# How often does an atom in a bcc metal line pass two triangular gates in succession?

**Question.** An atom of a bcc metal line sits next to a vacancy and jumps into it along $\langle111\rangle$. On its way it passes two triangles of neighbouring atoms, one after the other. I describe the vibrations as harmonic modes with random phases and take a linear combination $q$ of the displacements as the reaction coordinate. How do I get the rate at which $q$ rises through a critical value $q_0$? Why does this rate have the Arrhenius form, how does it depend on the masses, and what does the second triangle do to it?

---

**Answer.** The six problems below build the rate from the modes up to the two gates.

**Conventions.** Angle brackets are classical thermal averages at temperature $T$, $\omega$ is an angular frequency, and all rates are events per unit time. An upward crossing is a passage of $q$ through $q_0>0$ with $\dot q>0$. The rest value of $q$ is zero.

## Problem 1: the statistics of the reaction coordinate

Let $q=\sum_k c_kQ_k$, where the modes are independent and have the energies $\tfrac12(\dot Q_k^2+\omega_k^2Q_k^2)$ with $\omega_k>0$. Find the joint distribution of $q$ and $\dot q$.

**Solution.** Write each mode as

$$Q_k=R_k\cos\theta_k,\qquad \dot Q_k=-\omega_kR_k\sin\theta_k,\qquad \theta_k=\omega_kt+\varphi_k .$$

The area element is $dQ_k\,d\dot Q_k=\omega_kR_k\,dR_k\,d\theta_k$ and the energy is $\tfrac12\omega_k^2R_k^2$. The Boltzmann distribution therefore makes the phase uniform and gives the amplitude the density

$$P(R_k)=\frac{\omega_k^2R_k}{k_BT}\,e^{-\omega_k^2R_k^2/2k_BT},\qquad \langle R_k^2\rangle=\frac{2k_BT}{\omega_k^2}.$$

Phases of different modes are independent, and the mean of $\cos\theta_k$ and of $\sin\theta_k$ is zero, so cross terms between modes vanish. Within a mode, $\langle\cos^2\theta_k\rangle=\langle\sin^2\theta_k\rangle=\tfrac12$ and $\langle\cos\theta_k\sin\theta_k\rangle=0$. Hence

$$\langle q^2\rangle=k_BT\sum_k\frac{c_k^2}{\omega_k^2},\qquad \langle\dot q^2\rangle=k_BT\sum_kc_k^2,\qquad \langle q\dot q\rangle=0 .$$

In the variables $Q_k,\dot Q_k$ the Boltzmann weight is a product of Gaussians. The pair $(q,\dot q)$ is a linear combination of these variables, so it is jointly Gaussian. Jointly Gaussian variables without correlation are independent:

$$p(q,\dot q)=\frac{1}{2\pi\sqrt{\langle q^2\rangle\langle\dot q^2\rangle}}\exp\!\left(-\frac{q^2}{2\langle q^2\rangle}-\frac{\dot q^2}{2\langle\dot q^2\rangle}\right).$$

## Problem 2: the rate of upward crossings

Find the mean number $w$ of upward crossings of $q_0$ per unit time. Check the result for a single mode by counting its cycles.

**Solution.** A trajectory with velocity $v>0$ crosses $q_0$ during the short time $dt$ if it starts between $q_0-v\,dt$ and $q_0$. The probability of this is $p(q_0,v)\,v\,dt\,dv$ to first order in $dt$. Summing over the positive velocities gives

$$w=\int_0^\infty v\,p(q_0,v)\,dv .$$

With $\int_0^\infty v\,e^{-v^2/2\langle\dot q^2\rangle}dv=\langle\dot q^2\rangle$ this becomes Rice's level-crossing rate:

$$\boxed{\,w=\frac1{2\pi}\sqrt{\frac{\langle\dot q^2\rangle}{\langle q^2\rangle}}\;\exp\!\left(-\frac{q_0^2}{2\langle q^2\rangle}\right)}$$

**Check by counting.** Take one mode with $q=Q$. At amplitude $R>q_0$ it crosses $q_0$ upward once per period $2\pi/\omega$. At $R<q_0$ it does not cross. The thermal mean is

$$w=\frac{\omega}{2\pi}\int_{q_0}^\infty P(R)\,dR=\frac{\omega}{2\pi}\,e^{-\omega^2q_0^2/2k_BT}.$$

This is the boxed rate, because $\langle q^2\rangle=k_BT/\omega^2$ and $\langle\dot q^2\rangle=k_BT$ here. The count also shows where the exponential comes from. For one mode of fixed amplitude, random phases give a rate that steps from $0$ to $\omega/2\pi$ as $R$ passes $q_0$. The thermal spread of the amplitude turns this step into the exponential.

## Problem 3: Arrhenius form and masses

Let $u$ be the column of atomic displacements, with kinetic energy $\tfrac12\dot u^{\mathsf T}\mathsf M\dot u$ and potential energy $\tfrac12u^{\mathsf T}\mathsf Ku$. The mass matrix $\mathsf M$ is diagonal and positive, and $\mathsf K$ is symmetric and positive definite. Let $q=b^{\mathsf T}u$. Take $\mathsf K$, $b$ and $q_0$ as independent of $T$. Express $w$ by $\mathsf M$, $\mathsf K$ and $b$, and interpret the activation energy.

**Solution.** Let $e_k$ be the orthonormal eigenvectors of $\mathsf D=\mathsf M^{-1/2}\mathsf K\mathsf M^{-1/2}$, with eigenvalues $\omega_k^2$. Then $u=\mathsf M^{-1/2}\sum_ke_kQ_k$ separates the energy into the modes of Problem 1, with $c_k=b^{\mathsf T}\mathsf M^{-1/2}e_k$. From $\sum_ke_ke_k^{\mathsf T}=1$ and $\sum_ke_ke_k^{\mathsf T}/\omega_k^2=\mathsf D^{-1}=\mathsf M^{1/2}\mathsf K^{-1}\mathsf M^{1/2}$ follow

$$\sum_kc_k^2=b^{\mathsf T}\mathsf M^{-1}b\equiv\frac1\mu,\qquad \sum_k\frac{c_k^2}{\omega_k^2}=b^{\mathsf T}\mathsf K^{-1}b\equiv S .$$

Here $\mu$ is the effective mass and $S$ the compliance of the reaction coordinate. Thus $\langle\dot q^2\rangle=k_BT/\mu$ and $\langle q^2\rangle=k_BT\,S$, and

$$w=\nu\,e^{-E/k_BT},\qquad \nu=\frac{1}{2\pi\sqrt{\mu S}},\qquad E=\frac{q_0^2}{2S}.$$

The temperature cancels in the prefactor and stays in the exponent, which gives the Arrhenius form. The masses enter $\nu$ through $\mu$ and leave $E$ unchanged.

To interpret $E$, minimise $\tfrac12u^{\mathsf T}\mathsf Ku$ under the condition $b^{\mathsf T}u=q_0$. A Lagrange multiplier $\lambda$ gives $u=\lambda\mathsf K^{-1}b$, and the condition fixes $\lambda=q_0/S$. The minimum energy is $\tfrac12\lambda^2S=q_0^2/2S=E$. The activation energy is therefore the least elastic energy that brings the reaction coordinate to its critical value.

## Problem 4: the first triangular gate

A bcc lattice has the cubic lattice constant $a$. The jumping atom starts at the origin and the vacancy is at $a(\tfrac12,\tfrac12,\tfrac12)$. Locate the two triangular gates. Then find $E$ and $\nu$ for the first one in this model: each atom is tied to its rest position by an independent spring along the jump direction, with stiffness $K_0$ for the jumping atom and $K_g$ for a gate atom. The jumping atom has mass $m$, each gate atom mass $m_h$.

**Solution.** The jump direction is $n=(1,1,1)/\sqrt3$ and the jump length is $d=\sqrt3\,a/2$.

| Gate | Atoms | Height along $n$ | Distance from the jump axis |
|---|---|---|---|
| 1 | $\tfrac a2(1,1,-1)$ and its permutations | $a/(2\sqrt3)=d/3$ | $a\sqrt{2/3}$ |
| 2 | $a(1,0,0)$ and its permutations | $a/\sqrt3=2d/3$ | $a\sqrt{2/3}$ |

The distances follow from Pythagoras: $\tfrac34a^2-\tfrac1{12}a^2=\tfrac23a^2$ for gate 1 and $a^2-\tfrac13a^2=\tfrac23a^2$ for gate 2. Inversion through the midpoint, $r\to a(\tfrac12,\tfrac12,\tfrac12)-r$, exchanges the two gates and the two ends of the path.

Let $u_0$ be the displacement of the jumping atom and $u_1,u_2,u_3$ those of the atoms of gate 1. The reaction coordinate is the advance of the jumping atom relative to the centroid of the gate:

$$q=n\cdot\left(u_0-\frac{u_1+u_2+u_3}3\right),\qquad q_0=\frac d3=\frac{a}{2\sqrt3}.$$

At $q=q_0$ the atom is level with the centroid, and this event defines passage of the gate in the model. In the four displacements along $n$, the column $b$ is $(1,-\tfrac13,-\tfrac13,-\tfrac13)$. Each gate atom contributes one ninth of its own compliance and of its inverse mass, and there are three of them:

$$S=\frac1{K_0}+\frac1{3K_g},\qquad \frac1\mu=\frac1m+\frac1{3m_h}.$$

With $q_0^2=a^2/12$ the results of Problem 3 become

$$E=\frac{a^2}{24\,S},\qquad \nu=\frac1{2\pi}\sqrt{\frac1S\left(\frac1m+\frac1{3m_h}\right)}.$$

## Problem 5: the second gate

Between the gates the atom can rest in a pocket at the midpoint of the path. Find the rate $\Gamma$ of completed jumps under these premises:

- A crossing of a gate level transfers the atom to the region behind that gate.
- The atom loses the memory of its arrival in the pocket, and the crossing rates act as constant transition rates.
- In the pocket, the springs and masses for motion relative to either gate are those of Problem 4.
- No other atom enters the vacancy meanwhile.

**Solution.** The midpoint is at height $d/2$, which is $d/6=q_0/2$ away from each gate. Relative to gate 2 the pocket atom leaves by an upward crossing of $+q_0/2$. Relative to gate 1 it leaves by a downward crossing of $-q_0/2$. The Gaussian density is even in $q$ and $\dot q$, so the two exits have the same rate $r$. The level is half as far away as in Problem 4, and the energy is quadratic in the level:

$$r=\nu\,e^{-E/4k_BT},\qquad \frac wr=e^{-3E/4k_BT}.$$

Let $t_A$ be the mean time to reach the vacancy site from the start, and $t_P$ the same from the pocket. The atom waits $1/w$ on average at the start. It waits $1/2r$ in the pocket and then goes forward or back with probability $\tfrac12$ each:

$$t_A=\frac1w+t_P,\qquad t_P=\frac1{2r}+\frac12t_A .$$

Eliminating $t_P$ gives $t_A=2/w+1/r$. The rate of completed jumps is $\Gamma=1/t_A$:

$$\boxed{\,\Gamma=\frac{w}{2+w/r}=\frac{\nu\,e^{-E/k_BT}}{2+e^{-3E/4k_BT}}\,}$$

Since $0<w/r<1$ for $E>0$, the rate obeys $w/3<\Gamma<w/2$. The second gate returns half of the atoms that have passed the first one, and the stay in the pocket adds the time $1/r$.

The reduced barrier $E/k_BT$ is the only parameter on which the plotted ratio $\Gamma/w$ depends. The ratio rises from 1/3 at vanishing barrier towards 1/2, and most of the rise takes place while the barrier is only a few times $k_BT$.

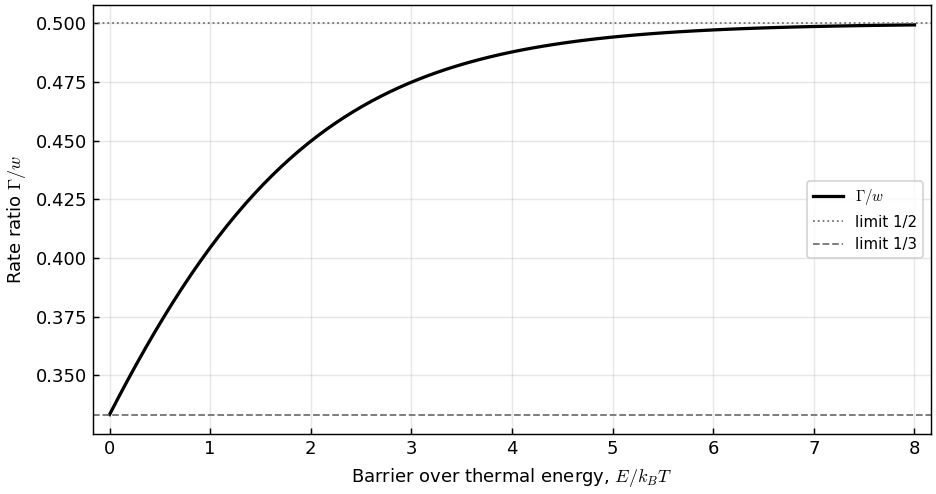

The slope of an Arrhenius plot follows by differentiation with respect to $1/k_BT$:

$$E_{\rm app}=-\frac{d\ln\Gamma}{d(1/k_BT)}=E-\frac{3E}4\,\frac{e^{-3E/4k_BT}}{2+e^{-3E/4k_BT}} .$$

It lies below $E$ and tends to $E$ as $T\to0$.

## Problem 6: numbers for a model metal line

Apply the result to a model bcc metal line at 600 K and 700 K. The assumed parameters are $a=$ 0.32 nm, $K_0=$ 60 N/m, $K_g=$ 80 N/m and $m=m_h=$ 100 amu. Then replace the jumping atom by a light tracer of assumed mass 98 amu or a heavy one of assumed mass 102 amu, with the same springs, and find the ratio of their jump rates.

**Solution.** *Barrier and prefactor.* The critical advance is $q_0=$ 0.0924 nm and the compliance is $S=$ 0.0208 m/N. With the effective mass $\mu=\tfrac34m_h=$ 75 amu this gives

- activation energy $E=$ 1.28 eV,
- prefactor $\nu=$ 3.12 × 10¹² s⁻¹.

*Rates.* The formulas of Problems 2 and 5 give:

| Quantity | 600 K | 700 K |
|---|---|---|
| $\sqrt{\langle q^2\rangle}$ in nm | 0.0131 | 0.0142 |
| first-gate rate $w$ in s⁻¹ | 57.3 | 1960 |
| pocket exit rate $r$ per gate in s⁻¹ | 6.46 × 10⁹ | 1.56 × 10¹⁰ |
| $w/r$ | 8.86 × 10⁻⁹ | 1.25 × 10⁻⁷ |
| completed jumps $\Gamma$ in s⁻¹ | 28.6 | 979 |

At both temperatures $w/r$ is so small that $\Gamma$ agrees with $w/2$ to better than one part in a million. In this model the second gate thus halves the rate and leaves the Arrhenius slope at $E$ to the figures shown.

*Tracer masses.* The springs and the levels are the same for both tracers, so $E$ is the same. Both $w$ and $r$ are proportional to $\nu$, and therefore $\Gamma$ is too. With $m_L$ and $m_H$ for the light and the heavy tracer,

$$\frac{\Gamma_L}{\Gamma_H}=\sqrt{\frac{1/m_L+1/(3m_h)}{1/m_H+1/(3m_h)}} .$$

The value is 1.0151. If the gate atoms did not take part in $q$, the ratio would be $\sqrt{m_H/m_L}=$ 1.0202. Their share in the motion weakens the mass effect. For a small change of $m$ the weakening factor is

$$\frac{d\ln\Gamma}{d\ln m^{-1/2}}=\frac{1/m}{1/m+1/(3m_h)}=\frac34\quad\text{at } m=m_h .$$

For the two tracers, the quotient of the excesses over one, $(\Gamma_L/\Gamma_H-1)/(\sqrt{m_H/m_L}-1)$, is 0.748.

**The answer in one line.** For harmonic modes in classical thermal equilibrium, the first gate is passed at the rate $w=\nu e^{-E/k_BT}$ with $E=q_0^2/2S$. With a memoryless pocket behind it, the completed jumps occur at the rate $\Gamma=w/(2+w/r)$.